# Counting captures, measuring shifts

In allowed electron capture, a nucleus takes an electron at a rate set by the electron density at the nucleus. Spectroscopy detects something else: a nucleus of finite size raises a level above its point-nucleus energy. Leila and Mateo are looking at both quantities for an ion with one electron and a fixed nucleus. The densities are for a point charge. The lines in (b) are leading-order shifts for a uniformly charged sphere, and the dots solve the Dirac equation without that expansion.

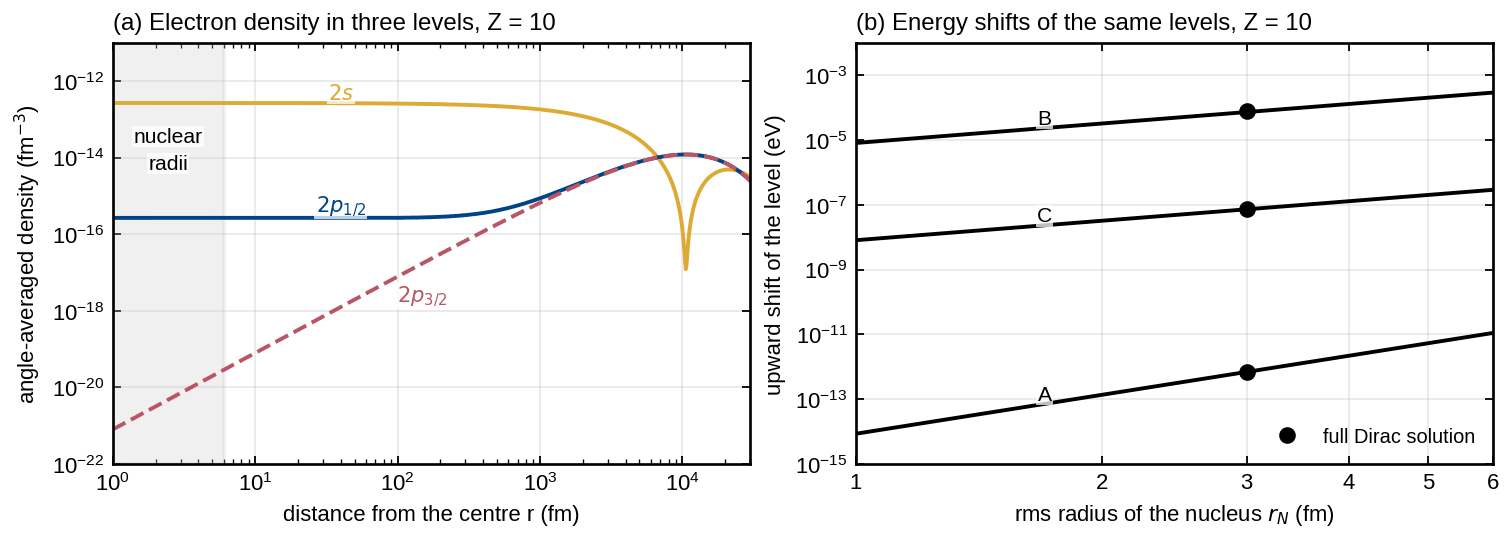

## One gap, two panels

**Leila:** Panel (b) is about the nucleus. Every line climbs with its radius, so the shifts can't predict how capture from $2s$ compares with capture from $2p_{1/2}$.

**Mateo:** I think they can. Don't follow one line; follow the distance between B and C.

**Leila:** It stays the same from 1 to 6 fm. So the radius cancels in their ratio.

**Mateo:** Now count the decades in that gap, and count again between the yellow and blue curves in the grey band of (a).

**Leila:** The same number. Then the shift ratio is the density ratio, and I was wrong. But does the absolute scale fit too?

**Mateo:** Where the density $\rho_e$ is flat across the nucleus, the shift is

$$\Delta E=\frac{2\pi}{3}\,Z\alpha\hbar c\,r_N^2\,\rho_e ,$$

with nuclear charge number $Z$, fine-structure constant $\alpha$ and rms radius $r_N$. For $Z=10$, $Z\alpha\hbar c$ is $1.44\times10^7$ eV fm. At 3 fm the factor before $\rho_e$ is $2.7\times10^8$ eV fm³.

**Leila:** I read the dot on B as about $8\times10^{-5}$ eV. Dividing gives $\rho_e\approx3\times10^{-13}$ fm⁻³, and that is where the yellow plateau lies.

**Mateo:** The blue plateau is the relativistic part: the small Dirac component of $2p_{1/2}$ is an s wave, so it survives at the centre.

## The line that breaks the rule

**Leila:** Would A give a capture ratio for $2p_{3/2}$ as well?

**Mateo:** Compare its slope with the others.

**Leila:** Twice as steep, so it goes as $r_N^4$. Two powers come from the potential, as before. The other two must come from the density, and the dashed curve does rise as $r^2$ through the grey band.

**Mateo:** So no single density describes that level inside the nucleus, and its ratio to the others changes with the radius. In allowed capture it contributes nothing at leading order.

**Leila:** Then a capture experiment and a spectrometer could check each other on $2s$ and $2p_{1/2}$.

**Mateo:** With corrections. Capture is usually counted in atoms, where the other electrons alter both densities. And if the shifts come from comparing isotopes, the mass shift has to be removed first; in a light ion it is far larger than the size effect.